## Current and recombination position in a long ambipolar channel

An ambipolar channel can draw electrons from one contact and holes from the other at the same time. The current and the place where the two streams meet follow from charge control by the gate, current conservation and recombination.

### Geometry and conventions

A silicon film of thickness $t_s$ lies on a buried oxide. The channel has width $W$ and runs from the source at $x=0$ to the drain at $x=L$. The source is grounded, the drain is at $V_d>0$ and the gate is at $V_g$. The gate capacitance per area is $C_{ox}$, and $q$ is the positive elementary charge.

The current $I$ counts as positive when conventional current flows from drain to source through the film. Electrons then travel towards the drain and holes towards the source.

The electrostatic potential of the film is $\psi(x)$. The electron and hole quasi-Fermi potentials are $V_n(x)$ and $V_p(x)$, equal to minus the respective quasi-Fermi energies divided by $q$. The sheet charges $Q_n$ and $Q_p$ are magnitudes per area, so both are non-negative.

### Premises

1. **Thin undoped film.** The potential $\psi$ is uniform across the film thickness, the film has no fixed charge, and no electric flux passes through the buried oxide.
2. **Gradual channel.** The change of lateral electric flux along the film is omitted beside the flux from the gate.
3. **Constant potential offsets.** Where electrons form the channel, $\psi-V_n=\Phi_n$. Where holes form it, $V_p-\psi=\Phi_p$. Both offsets are constants.
4. **Constant mobilities.** The mobilities $\mu_n$ and $\mu_p$ do not depend on field or sheet density.
5. **Fast local recombination.** Electrons and holes do not coexist at a point of the channel: $Q_nQ_p=0$. Generation elsewhere in the film is absent.
6. **Ideal injecting contacts.** The source supplies electrons and the drain supplies holes without a voltage drop, so $V_n(0)=0$ and $V_p(L)=V_d$.
7. **Steady state.** No charge density changes with time, and no current passes through the oxides.

### Step 1: charge control and the two thresholds

Let $V_{FB}$ be the flat-band voltage, and define the local gate drive

$$
u(x)=V_g-V_{FB}-\psi(x).
$$

Apply Gauss's law to a slice of the film of length $dx$. The flux entering from the gate is $C_{ox}u$ per area. The lateral field is $-d\psi/dx=du/dx$, so the net lateral flux leaving the slice is $\varepsilon_s t_s\,d^2u/dx^2$ per area, where $\varepsilon_s$ is the permittivity of the film. The net charge in the slice is $Q_p-Q_n$ per area. Hence

$$
Q_n-Q_p=C_{ox}\left(u-\lambda^2\frac{d^2u}{dx^2}\right),
\qquad
\lambda^2=\frac{\varepsilon_s t_s}{C_{ox}} .
$$

Premise 2 drops the term with $\lambda^2$:

$$
Q_n-Q_p=C_{ox}u .
$$

Since at most one of the two charges differs from zero at a given point,

$$
Q_n=C_{ox}u,\quad Q_p=0\quad (u>0),
\qquad
Q_n=0,\quad Q_p=-C_{ox}u\quad (u<0).
$$

Both charges vanish at $u=0$.

The offsets of premise 3 turn these relations into threshold laws. On the electron side $\psi=V_n+\Phi_n$, so

$$
Q_n=C_{ox}(V_g-V_{tn}-V_n),
\qquad V_{tn}=V_{FB}+\Phi_n .
$$

On the hole side $\psi=V_p-\Phi_p$, so

$$
Q_p=C_{ox}(V_p-V_g+V_{tp}),
\qquad V_{tp}=V_{FB}-\Phi_p .
$$

With this sign convention, holes are present at a point when the gate voltage relative to the local hole quasi-Fermi potential lies below $V_{tp}$.

### Step 2: boundary values

At the source $V_n=0$, and at the drain $V_p=V_d$. The electron overdrive at the source and the hole overdrive at the drain are therefore

$$
U_n=V_g-V_{tn},
\qquad
U_p=V_d-V_g+V_{tp}.
$$

The regime considered has $U_n>0$ and $U_p>0$, which means $V_{tn}<V_g<V_d+V_{tp}$. The boundary values of the gate drive are

$$
u(0)=U_n,\qquad u(L)=-U_p .
$$

The gate drive changes sign between the contacts. Adding the overdrives gives

$$
U_n+U_p=V_d-(V_{tn}-V_{tp})\equiv S .
$$

The part $V_{tn}-V_{tp}=\Phi_n+\Phi_p$ of the drain voltage is the difference $V_p-V_n$ between the hole side and the electron side of the meeting point. It appears as a separation of the quasi-Fermi potentials, while $\psi$ remains continuous.

### Step 3: one equation for the whole channel

Drift and diffusion together are described by the gradients of the quasi-Fermi potentials. With the chosen sign of current,

$$
I_n=W\mu_nQ_n\frac{dV_n}{dx},
\qquad
I_p=W\mu_pQ_p\frac{dV_p}{dx}.
$$

Where a carrier forms the channel, its quasi-Fermi potential differs from $\psi$ by a constant. Its gradient is then $d\psi/dx=-du/dx$. A carrier with zero sheet charge carries no current. The total current is thus

$$
I=-WC_{ox}\,g(u)\frac{du}{dx},
\qquad
g(u)=
\begin{cases}
\mu_n u, & u>0,\\
-\mu_p u, & u<0 .
\end{cases}
$$

Recombination removes one electron and one hole together, so it leaves the net charge unchanged. In steady state the total current $I$ is consequently the same at every $x$, although $I_n$ and $I_p$ separately can change.

### Step 4: the current

Integrate the equation from source to drain. The left side gives $IL$. On the right, the variable changes from $x$ to $u$, and the minus sign reverses the limits:

$$
IL=WC_{ox}\int_{-U_p}^{U_n}g(u)\,du
=WC_{ox}\left[\int_0^{U_n}\mu_nu\,du+\int_{-U_p}^{0}(-\mu_pu)\,du\right].
$$

The integrals are $\mu_nU_n^2/2$ and $\mu_pU_p^2/2$. Therefore

$$
\boxed{I=\frac{WC_{ox}}{2L}\left(\mu_nU_n^2+\mu_pU_p^2\right)}
$$

Each term equals the saturation current that its carrier would carry alone over the full length $L$. The sum arises because the two carriers share the length: each section is shorter than $L$ and carries the full current $I$.

### Step 5: the recombination position

The boxed current is positive. Since $g(u)>0$ for $u\ne0$, the channel equation requires $du/dx<0$ on both sides. The drive cannot remain at zero over an interval either, because $I$ would vanish there. It follows that $u$ passes through zero at one point, $x_0$.

Electrons occupy $0\le x<x_0$. Integration over this section gives

$$
Ix_0=\frac{WC_{ox}}{2}\mu_nU_n^2 .
$$

Holes occupy $x_0<x\le L$, and the same integration gives

$$
I(L-x_0)=\frac{WC_{ox}}{2}\mu_pU_p^2 .
$$

Dividing the electron relation by the relation for the full channel yields

$$
\boxed{\frac{x_0}{L}=\frac{\mu_nU_n^2}{\mu_nU_n^2+\mu_pU_p^2}}
$$

The distance $x_0$ is measured from the source.

Carrier continuity confirms that recombination takes place there. Electrons move in the direction of increasing $x$ with particle current $I_n/q$. If $\mathcal R(x)$ is the recombination rate per area, then

$$
\frac{dI_n}{dx}=-qW\mathcal R .
$$

The electron current equals $I$ before $x_0$ and zero beyond it. Hence

$$
\mathcal R(x)=\frac{I}{qW}\,\delta(x-x_0),
\qquad
qW\int_0^L\mathcal R\,dx=I .
$$

Every electron injected by the source recombines at $x_0$ with a hole injected by the drain.

### Step 6: the profile and the gradual-channel condition

Integrating the channel equation from the source to a point in the electron section gives

$$
Ix=\frac{WC_{ox}\mu_n}{2}\left(U_n^2-u^2\right).
$$

Insertion of $I x_0=WC_{ox}\mu_nU_n^2/2$ leads to

$$
u(x)=U_n\sqrt{1-\frac{x}{x_0}},\qquad 0\le x\le x_0 .
$$

In the hole section, integration from $x$ to $L$ similarly gives

$$
u(x)=-U_p\sqrt{\frac{x-x_0}{L-x_0}},\qquad x_0\le x\le L .
$$

Both expressions vanish at $x_0$, so the potential is continuous.

This profile permits a check of premise 2. Let $d=|x-x_0|$. On either side $|u|$ is proportional to $d^{1/2}$, and two derivatives give

$$
\frac{d^2u}{dx^2}=-\frac{u}{4d^2}.
$$

The ratio of the omitted lateral term to the retained gate term is therefore

$$
\left|\frac{\lambda^2\,d^2u/dx^2}{u}\right|=\frac{\lambda^2}{4d^2}.
$$

For a tolerated ratio $\tau$, the condition is met at distances

$$
d\ge d_\tau=\frac{\lambda}{2\sqrt{\tau}} .
$$

The long-channel premise thus takes the form $d_\tau\ll x_0$ and $d_\tau\ll L-x_0$. Within $d_\tau$ of the meeting point the ratio exceeds $\tau$, and the point $x_0$ represents the position of that short zone in the sharp-zone model.

### Step 7: motion under a gate sweep

Hold $V_d$ fixed. Then $S$ is fixed, $dU_n/dV_g=1$ and $dU_p/dV_g=-1$. Differentiating the position with the quotient rule gives

$$
\frac{d}{dV_g}\left(\frac{x_0}{L}\right)
=\frac{2\mu_n\mu_pU_nU_pS}{\left(\mu_nU_n^2+\mu_pU_p^2\right)^2}>0 .
$$

A rising gate voltage moves the recombination point towards the drain. As $U_n\to0$ it approaches the source, and as $U_p\to0$ it approaches the drain.

The derivative of the current is

$$
\frac{dI}{dV_g}=\frac{WC_{ox}}{L}\left(\mu_nU_n-\mu_pU_p\right).
$$

It vanishes at $\mu_nU_n=\mu_pU_p$. The second derivative, $WC_{ox}(\mu_n+\mu_p)/L$, is positive, so this point is a minimum. With $U_p=S-U_n$,

$$
U_n=\frac{\mu_pS}{\mu_n+\mu_p},
\qquad
I_{\min}=\frac{WC_{ox}}{2L}\,\frac{\mu_n\mu_p}{\mu_n+\mu_p}\,S^2,
\qquad
\frac{x_0}{L}=\frac{\mu_p}{\mu_n+\mu_p}.
$$

The recombination point lies at mid-channel under a different condition, $\mu_nU_n^2=\mu_pU_p^2$. This gives

$$
U_n=\frac{\sqrt{\mu_p}\,S}{\sqrt{\mu_n}+\sqrt{\mu_p}} .
$$

For unequal mobilities, the current minimum and the mid-channel position therefore occur at different gate voltages.

### Step 8: effect of contact resistance

Now relax premise 6. Let the source contact have resistance $R_s$ for electrons and the drain contact resistance $R_d$ for holes. The boundary conditions become $V_n(0)=IR_s$ and $V_p(L)=V_d-IR_d$. The previous steps apply with the reduced overdrives $U_n-IR_s$ and $U_p-IR_d$, provided both remain positive:

$$
I=\frac{WC_{ox}}{2L}\left[\mu_n(U_n-IR_s)^2+\mu_p(U_p-IR_d)^2\right].
$$

Let $I_0$ be the current for ideal contacts. Expansion to first order in the resistances gives

$$
I=I_0\left[1-\frac{WC_{ox}}{L}\left(\mu_nU_nR_s+\mu_pU_pR_d\right)\right].
$$

The position follows from the same reduced overdrives:

$$
\frac{x_0}{L}=\frac{\mu_n(U_n-IR_s)^2}{\mu_n(U_n-IR_s)^2+\mu_p(U_p-IR_d)^2}.
$$

Electron contact resistance at the source by itself moves the recombination point towards the source, since it lowers the electron term and leaves the hole term unchanged. Hole contact resistance at the drain by itself moves it towards the drain.

### Numerical illustration: a silicon-on-insulator channel

Consider a model silicon-on-insulator transistor at 300 K with $L=$ 5 μm, $W=$ 10 μm, $V_d=$ 3 V and $V_g=$ 1.4 V. The film thickness is 20 nm and the gate-oxide thickness is 10 nm. Its contacts are ideal in the sense of premise 6.

The assumed model parameters are a relative gate-oxide permittivity of 4, thresholds $V_{tn}=$ 0.5 V and $V_{tp}=$ −0.5 V, and mobilities $\mu_n=$ 400 and $\mu_p=$ 150 cm² V⁻¹ s⁻¹. The relative permittivity of silicon is 11.7 (300 K, compiled value, Ioffe Institute).

The gate capacitance is the parallel-plate value

$$
C_{ox}=\frac{\varepsilon_{ox}\varepsilon_0}{t_{ox}},
$$

where $\varepsilon_{ox}$ is the relative oxide permittivity. It equals 0.00354 F m⁻². The overdrives are

$$
U_n=V_g-V_{tn}=0.900\ \mathrm{V},
\qquad
U_p=V_d-V_g+V_{tp}=1.10\ \mathrm{V}.
$$

The boxed results then give a current of 179 μA and $x_0/L=$ 0.641. Recombination occurs 3.20 μm from the source and 1.80 μm from the drain. The electron section is the longer one.

For the gradual-channel check, $\lambda=$ 24.2 nm. With a tolerated ratio of 1 percent, $d_\tau=$ 121 nm. This is less than one tenth of either section.

At the same drain voltage, the gate sweep has these three points:

| Condition | $V_g$ (V) | $I$ (μA) | $x_0$ (μm) |
|---|---:|---:|---:|
| Minimum current | 1.05 | 155 | 1.36 |
| Recombination at mid-channel | 1.26 | 163 | 2.50 |
| Chosen operating point | 1.4 | 179 | 3.20 |

From the first row to the last, the gate voltage rises and the recombination point moves towards the drain. These currents and positions belong to the model with the assumed parameters.

The current $I$ and its electron and hole terms from the boxed formula are plotted against the gate voltage, with $V_d=$ 3 V and the other parameters of the illustration held fixed. The two terms cross where recombination occurs at mid-channel, at a higher gate voltage than the minimum of the total current.

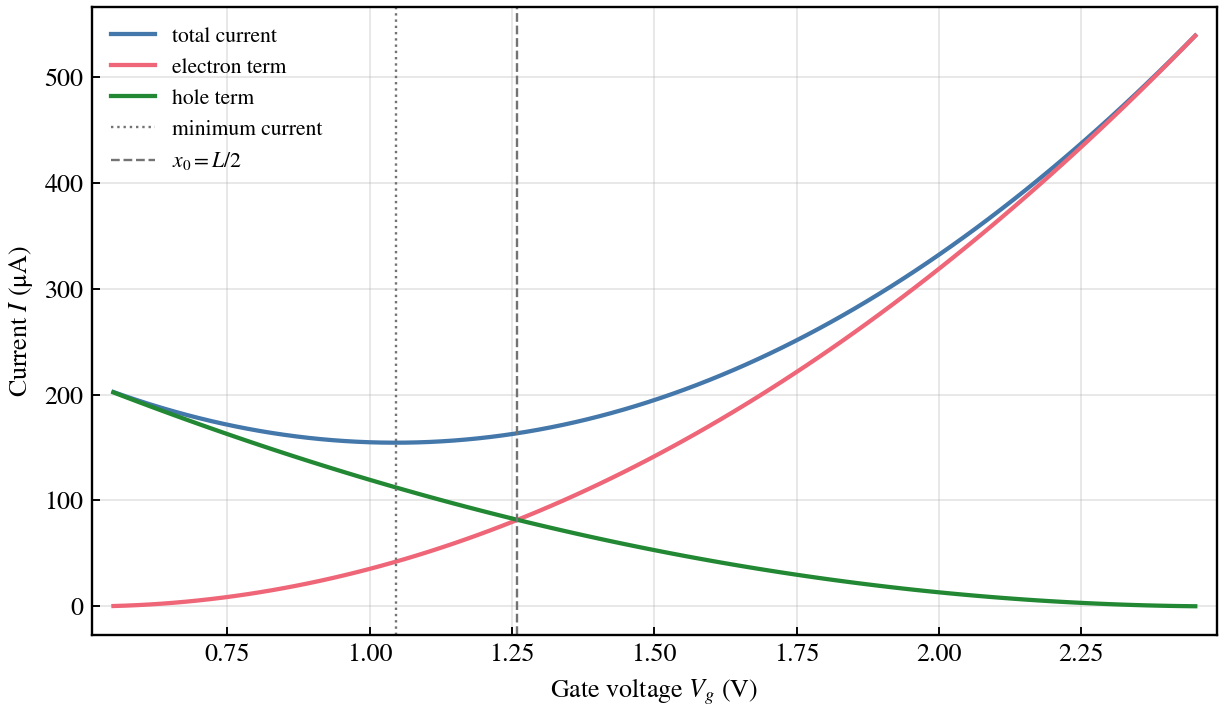

